# Kisliuk uptake: from a mobile precursor state to the saturation curve

A precursor molecule that strikes a surface can be held weakly, move from site to site, and then either chemisorb or leave. This page derives how the chemisorbed coverage $\theta$ grows with dose in that case. With the reduced dose $x=s_0\Phi t/N_s$, the result is

$$x=-K\ln(1-\theta)-(K-1)\,\theta .$$

Here $\Phi$ is the flux of molecules onto the surface, $t$ the exposure time, $N_s$ the number of sites per area, $s_0$ the sticking probability on the empty surface, and $K$ a ratio of probabilities defined below.

## Premises and conventions

1. **Sites.** The surface is flat and has $N_s$ identical sites per area. Each site takes up one molecule, irreversibly. The coverage $\theta$ is the filled fraction of sites, so $\theta=1$ is saturation of this half-reaction. Reaction products neither block sites nor react further.
2. **Trapping.** An arriving molecule enters the mobile state with probability $\alpha$, whether it lands over an empty or a filled site. Otherwise it returns to the gas.
3. **Random visits.** Each site that a trapped molecule visits, including the first, is a random draw from all sites. It is filled with probability $\theta$ and empty with probability $1-\theta$, independently of earlier visits.
4. **Choices at each visit.** Over an empty site the molecule chemisorbs with probability $p_a$, desorbs with probability $p_d$, or moves on with probability $1-p_a-p_d$. Over a filled site it desorbs with probability $p_d'$ or moves on with probability $1-p_d'$. These numbers do not depend on $\theta$, and $\alpha$, $p_a$ and $p_d'$ are positive.
5. **Separate molecules.** Trapped molecules do not affect one another. The coverage is treated as fixed during the visits of one molecule, and the delay between arrival and chemisorption is set to zero.
6. **Exposure.** The flux is the same everywhere on the surface and constant in time. The surface starts empty, $\theta(0)=0$.

## Step 1: sticking probability at fixed coverage

The probability that a trapped molecule moves on after a visit is the average over the two kinds of site:

$$q=(1-\theta)(1-p_a-p_d)+\theta(1-p_d').$$

To chemisorb at visit number $n+1$, the molecule must move on $n$ times, then find an empty site, then react. This has probability $q^n(1-\theta)p_a$. Visits with different $n$ are mutually exclusive outcomes, so their probabilities add:

$$s(\theta)=\alpha\,(1-\theta)\,p_a\sum_{n=0}^{\infty}q^n=\frac{\alpha\,p_a(1-\theta)}{1-q}.$$

The geometric series converges because $q\ge 0$ and

$$1-q=(1-\theta)(p_a+p_d)+\theta p_d'>0 .$$

Divide numerator and denominator by $p_a+p_d$ and define

$$s_0=\frac{\alpha p_a}{p_a+p_d},\qquad K=\frac{p_d'}{p_a+p_d}.$$

The sticking probability becomes

$$s(\theta)=s_0\,\frac{1-\theta}{(1-\theta)+K\theta}=s_0\,\frac{1-\theta}{1+(K-1)\theta}.$$

Setting $\theta=0$ gives $s=s_0$, which confirms the meaning of $s_0$.

The parameter $K$ compares two chances per visit: that the mobile state ends over a filled site, and that it ends over an empty one. For $K<1$, a molecule over a filled site is more likely to survive and try elsewhere. For $K>1$, it is less likely to survive there.

If desorption is equally likely over both kinds of site, $p_d'=p_d$, then

$$K=\frac{p_d}{p_a+p_d}=1-\frac{s_0}{\alpha}<1 .$$

## Step 2: rate equation in reduced form

In a short time $dt$, $\Phi\,dt$ molecules arrive per area and the fraction $s(\theta)$ of them fills sites. The number of filled sites per area is $N_s\theta$, so

$$N_s\frac{d\theta}{dt}=\Phi\,s(\theta).$$

Since $dx=(s_0\Phi/N_s)\,dt$, division by $s_0\Phi$ removes all dimensional quantities:

$$\frac{d\theta}{dx}=\frac{1-\theta}{1+(K-1)\theta}.$$

The shape of the uptake curve therefore depends on $K$ alone. The time scale is

$$\tau=\frac{N_s}{s_0\Phi},\qquad t=\tau x .$$

If the flux varies during the pulse but remains uniform over the surface, the same reduced equation follows with $x=(s_0/N_s)\int_0^t\Phi(t')\,dt'$.

## Step 3: integration

For $0\le\theta<1$ the right-hand side is positive, so the variables can be separated:

$$x=\int_0^\theta\frac{1+(K-1)y}{1-y}\,dy .$$

Rewrite the numerator in terms of $1-y$:

$$1+(K-1)y=K-(K-1)(1-y).$$

The integrand then splits into two elementary parts:

$$x=\int_0^\theta\left[\frac{K}{1-y}-(K-1)\right]dy=-K\ln(1-\theta)-(K-1)\theta .$$

This is the stated result. Call its right-hand side $X(\theta)$. Its derivative is positive for $0\le\theta<1$, it starts at $X(0)=0$, and it grows without bound as $\theta\to1$. Each dose $x\ge0$ thus belongs to one coverage below 1, and full saturation is approached but not reached at finite dose.

## Step 4: coverage as a function of dose

To find the coverage after a given pulse, the relation has to be inverted. Let $u=1-\theta$ be the empty fraction and, for $K\ne1$, let $\kappa=(K-1)/K$. Dividing the integrated law by $-K$ gives

$$\ln u+\kappa(1-u)=-\frac{x}{K}.$$

Move the constant $\kappa$ to the right and exponentiate:

$$u\,e^{-\kappa u}=e^{-\kappa-x/K}.$$

Multiplication by $-\kappa$ brings this to the form $we^w=z$ with $w=-\kappa u$. The Lambert function $W$ solves that equation, hence

$$\theta(x)=1+\frac{1}{\kappa}\,W_0\!\left(-\kappa\,e^{-\kappa-x/K}\right).$$

The principal branch $W_0$ is the right one because $w>-1$. For $K>1$ this follows from $0<\kappa<1$ and $0<u\le1$. For $K<1$, $w$ is positive.

## What the parameter K changes

**Langmuir uptake, $K=1$.** The linear term vanishes and

$$x=-\ln(1-\theta),\qquad \theta=1-e^{-x}.$$

A mobile state can therefore be present and still give Langmuir uptake. The condition $K=1$ means $p_d'=p_a+p_d$, which makes $q$ independent of coverage. The mean number of visits, $1/(1-q)$, is then the same at every coverage, and the chance of chemisorption falls in proportion to $1-\theta$.

**Dose at fixed coverage.** Collecting the terms in $K$ gives

$$X(\theta)=\theta+K\,g(\theta),\qquad g(\theta)=-\ln(1-\theta)-\theta .$$

The series $g=\theta^2/2+\theta^3/3+\dots$ has positive terms, so $g>0$ for $0<\theta<1$. At equal $s_0$, the dose needed for a chosen coverage rises linearly with $K$. It is below the Langmuir dose for $K<1$ and above it for $K>1$. In the limit $K\to0$ at fixed $\theta<1$, $X(\theta)\to\theta$: sticking stays at $s_0$ as sites fill.

The plot below shows the coverage $\theta$ against the reduced dose $x$ for $K=1/4$, 1 and 4. The three curves leave the origin with the same slope and then separate: for $K=1/4$ the coverage rises almost in a straight line before it bends towards saturation, while for $K=4$ it lags behind the Langmuir curve.

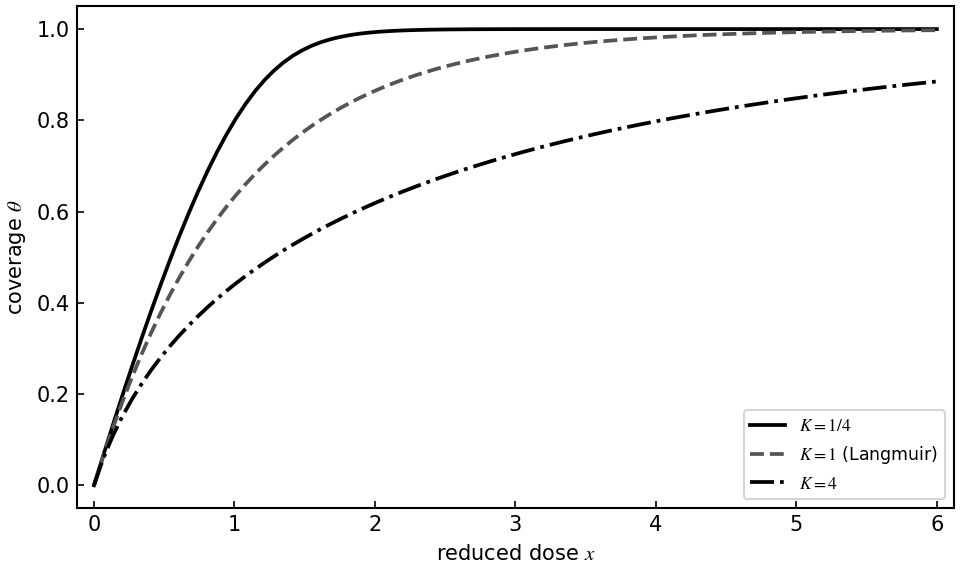

**Start of the pulse.** From $x=\theta+K\theta^2/2+\dots$ one obtains

$$\theta=x-\frac{K}{2}x^2+O(x^3).$$

The first-order term does not contain $K$. The initial slope of coverage against time gives $s_0\Phi/N_s$, and the curvature brings in $K$.

**End of the pulse.** The logarithmic form in Step 4 can be written as

$$u=e^{-\kappa(1-u)}\,e^{-x/K}.$$

As $x\to\infty$, $u\to0$, and therefore

$$1-\theta\sim e^{-(K-1)/K}\,e^{-x/K}.$$

The last empty sites disappear exponentially with the time constant

$$K\tau=\frac{K N_s}{s_0\Phi}=\frac{p_d'}{\alpha p_a}\,\frac{N_s}{\Phi}.$$

The probability $p_d$ has cancelled. Near saturation a trapped molecule spends its visits over filled sites, so the way it leaves those sites sets the tail.

## Obtaining K from two exposure times

Suppose coverages $\theta_1<\theta_2$, both between 0 and 1, are reached at times $t_1$ and $t_2$ under the same flux. The ratio of times removes $\tau$:

$$r=\frac{t_2}{t_1}=\frac{\theta_2+K g_2}{\theta_1+K g_1},\qquad g_i=g(\theta_i).$$

Multiplying out and collecting $K$ gives

$$K=\frac{r\theta_1-\theta_2}{g_2-r g_1}.$$

The denominator is nonzero. Substituting the expression for $r$ turns it into

$$g_2-rg_1=\frac{g_2\theta_1-g_1\theta_2}{\theta_1+Kg_1},$$

and this is positive because $g/\theta=\theta/2+\theta^2/3+\dots$ increases with $\theta$. The determination requires coverages normalised to saturation, but no values of $\Phi$, $N_s$ or $s_0$.

## Numerical illustration: tungsten hexafluoride on silicon-covered tungsten

Consider a flat tungsten surface covered with silicon and exposed to WF₆. In the model, a site is a patch of the silicon layer that takes up one WF₆ molecule and is then filled. The task is to find the exposure time for a coverage of 0.99.

**Conditions.** The WF₆ partial pressure is 0.02 Pa, the gas temperature is 450 K, and the molecular mass is 297.83 amu. For an ideal gas with a Maxwell velocity distribution, the Hertz–Knudsen relation gives

$$\Phi=\frac{p}{\sqrt{2\pi m k_BT}},$$

which evaluates to 1.44 × 10¹⁶ cm⁻² s⁻¹.

**Assumed model parameters.** The site density is assumed to be 5 × 10¹⁴ cm⁻². The assumed probabilities are $\alpha=$ 0.1, $p_a=$ 0.06, $p_d=$ 0.02 and $p_d'=$ 0.02. The times below are therefore results of this model and not measured properties of the surface.

**Derived parameters.** The definitions in Step 1 give $s_0=$ 0.0750 and $K=$ 0.250. The time scale is $\tau=N_s/(s_0\Phi)=$ 0.463 s.

**Exposure times.** Each time is $t=\tau X(\theta)$. The comparison with $K=1$ raises $p_d'$ to $p_a+p_d$ and keeps the other parameters; $s_0$ and $\tau$ do not contain $p_d'$ and stay the same.

| Coverage $\theta$ | $x$, mobile model | $t$ in s, mobile model | $x$, $K=1$ | $t$ in s, $K=1$ |
|---|---|---|---|---|
| 0.5 | 0.548 | 0.254 | 0.693 | 0.321 |
| 0.9 | 1.25 | 0.579 | 2.30 | 1.07 |
| 0.99 | 1.89 | 0.877 | 4.61 | 2.13 |

The required exposure is 0.877 s. With $K=1$ the same coverage takes 2.13 s, longer by a factor of 2.43. If the $K=1$ surface is exposed for the shorter time, its coverage is $1-e^{-x}=$ 0.850.

The fraction of all arriving molecules that has chemisorbed by the end of the required exposure is

$$\frac{N_s\theta}{\Phi t}=\frac{s_0\theta}{x},$$

which is 0.0392 for the mobile model. The tail time constant $K\tau$ is 0.116 s: close to saturation, each further exposure of this length reduces the empty fraction by a factor of $e$.